# Choosing the splitting parameter in an Ewald sum

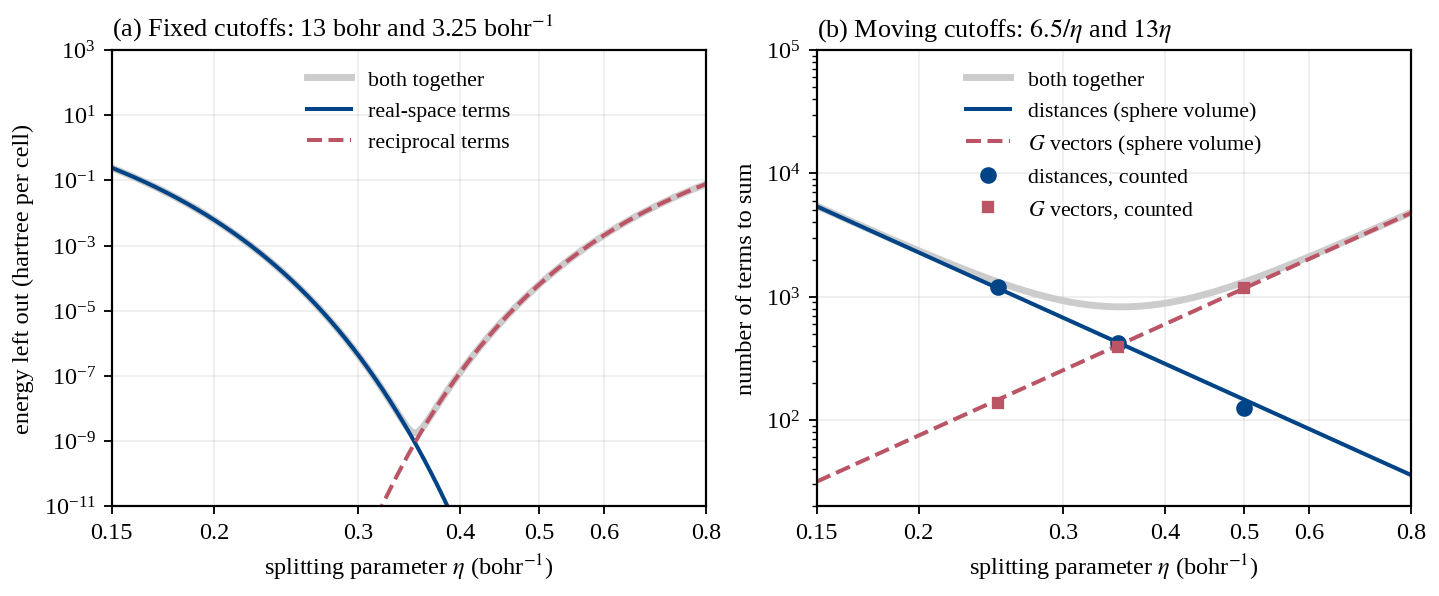

## Exercise

Point ions repeat periodically in a uniform background that makes each cell neutral. To compute their energy, the Ewald method splits each Coulomb term $1/r$ with a parameter $\eta$. The short-range part, $\operatorname{erfc}(\eta r)/r$, is summed over distances $r$ between ions. The smooth remainder is summed over reciprocal-lattice vectors of length $G$, with weights proportional to $e^{-G^2/4\eta^2}/G^2$. With both sums complete, the energy does not depend on $\eta$.

In practice, both sums stop at cutoffs $r_c$ and $G_c$. The figure shows the consequences for a model cell of $6\times6\times7$ bohr containing charges 3 and 5. In panel (a) the cutoffs are the same for every $\eta$. In panel (b) they change with $\eta$, as given in its title. The lines in (b) estimate the number of terms from the volume of the cutoff sphere; the markers are actual counts.

For large $x$, $\operatorname{erfc}(x)$ falls essentially as $e^{-x^2}$.

1. Locate the best $\eta$ in panel (a). Derive it from the two cutoffs, and test your argument against the height of the crossing.
2. Panel (a) doesn't say how many terms its sums contain. Find the number from the lines in panel (b).
3. What do the cutoffs in (b) hold fixed? Use this to explain the slopes. Then compare the penalty for using $\eta=0.5$ bohr$^{-1}$ instead of the best value in each panel.
4. Compare the number of terms in (a) with the minimum in (b). What accuracy do the additional terms buy, and is it useful if the energy, $-9.445$ hartree, is stored in double precision?

## Solution

**1. Balance the two tails.** Raising $\eta$ shortens the range of the real-space terms, so the blue curve falls. It also widens the Gaussian in reciprocal space, so the salmon curve rises. The total is smallest close to their crossing, where the exponents at the two cutoffs are nearly equal:

$$\eta^2r_c^2=\frac{G_c^2}{4\eta^2}\quad\Rightarrow\quad \eta^2=\frac{G_c}{2r_c}=\frac{3.25}{2\times13}=0.125 .$$

This gives $\eta=0.354$ bohr$^{-1}$, in agreement with the crossing. The common exponent is $X=0.125\times13^2=21.1$, and $e^{-21.1}\approx7\times10^{-10}$. Compare this with the height at which the blue and salmon curves meet: the exponential alone gives the right order of magnitude. The grey curve passes above that point because both omitted parts are positive and add.

**2. Find the same cutoffs in the other panel.** The number of terms depends only on the cutoffs. In (b), the real-space cutoff equals 13 bohr when $6.5/\eta=13$, at $\eta=0.5$ bohr$^{-1}$. The blue line there reads slightly below 150. The reciprocal cutoff equals 3.25 bohr$^{-1}$ when $13\eta=3.25$, at $\eta=0.25$ bohr$^{-1}$. The salmon line there also reads slightly below 150.

Every point in panel (a) therefore uses the same total, about 290 terms, shared equally between the sums. The markers at these two places give the actual counts, which differ somewhat because lattice points enter a sphere in whole shells.

**3. Fix the exponent instead.** With the moving cutoffs,

$$\eta^2r_c^2=6.5^2=42.25,\qquad \frac{G_c^2}{4\eta^2}=\frac{13^2}{4}=42.25 .$$

The exponential suppression at both cutoffs is the same for every $\eta$. Panel (a) fixes the work and lets the error vary; panel (b) approximately fixes the error and lets the work vary.

A sphere's volume grows as the cube of its radius, so the two numbers of terms vary as $\eta^{-3}$ and $\eta^3$. On logarithmic axes these are straight lines with slopes $-3$ and $+3$. You can check this on the blue line between $\eta=0.2$ and 0.4 bohr$^{-1}$: doubling $\eta$ divides the number by eight.

Now move from the best value to $\eta=0.5$ bohr$^{-1}$, a factor of about $\sqrt2$.

- In (a), the reciprocal exponent is halved. The grey curve climbs from about $2\times10^{-9}$ to about $6\times10^{-5}$ hartree, more than four orders of magnitude.
- In (b), one sum grows by $2^{3/2}$ while the other shrinks by the same factor. Since they start equal, the total changes by
$$\frac{2^{3/2}+2^{-3/2}}{2}=1.59 .$$
The grey curve shows this modest rise.

A poor choice of $\eta$ is therefore cheap if the cutoffs follow it, and damaging if they do not.

**4. Put a price on accuracy.** The minimum of the grey curve in (b) is about 830 terms, or $830/290\approx2.9$ times the number in (a). The exponent explains this ratio. For a given $X$, the cutoffs are $r_c=\sqrt X/\eta$ and $G_c=2\eta\sqrt X$, so both numbers of terms grow as $X^{3/2}$. From (a) at its best $\eta$ to (b), $X$ doubles, and the work should grow by $2^{3/2}=2.83$.

Doubling $X$ squares the small exponential factor:

$$e^{-42.25}\approx4\times10^{-19}.$$

Less than three times the work roughly doubles the number of correct decimal places, as long as the arithmetic can hold them. Here it can't. Double precision has a relative spacing of about $2\times10^{-16}$, which for an energy of 9.4 hartree means roughly $2\times10^{-15}$ hartree. The cutoffs in (b) reach beyond that limit, so they could be shortened somewhat without losing any digit that the computer can store.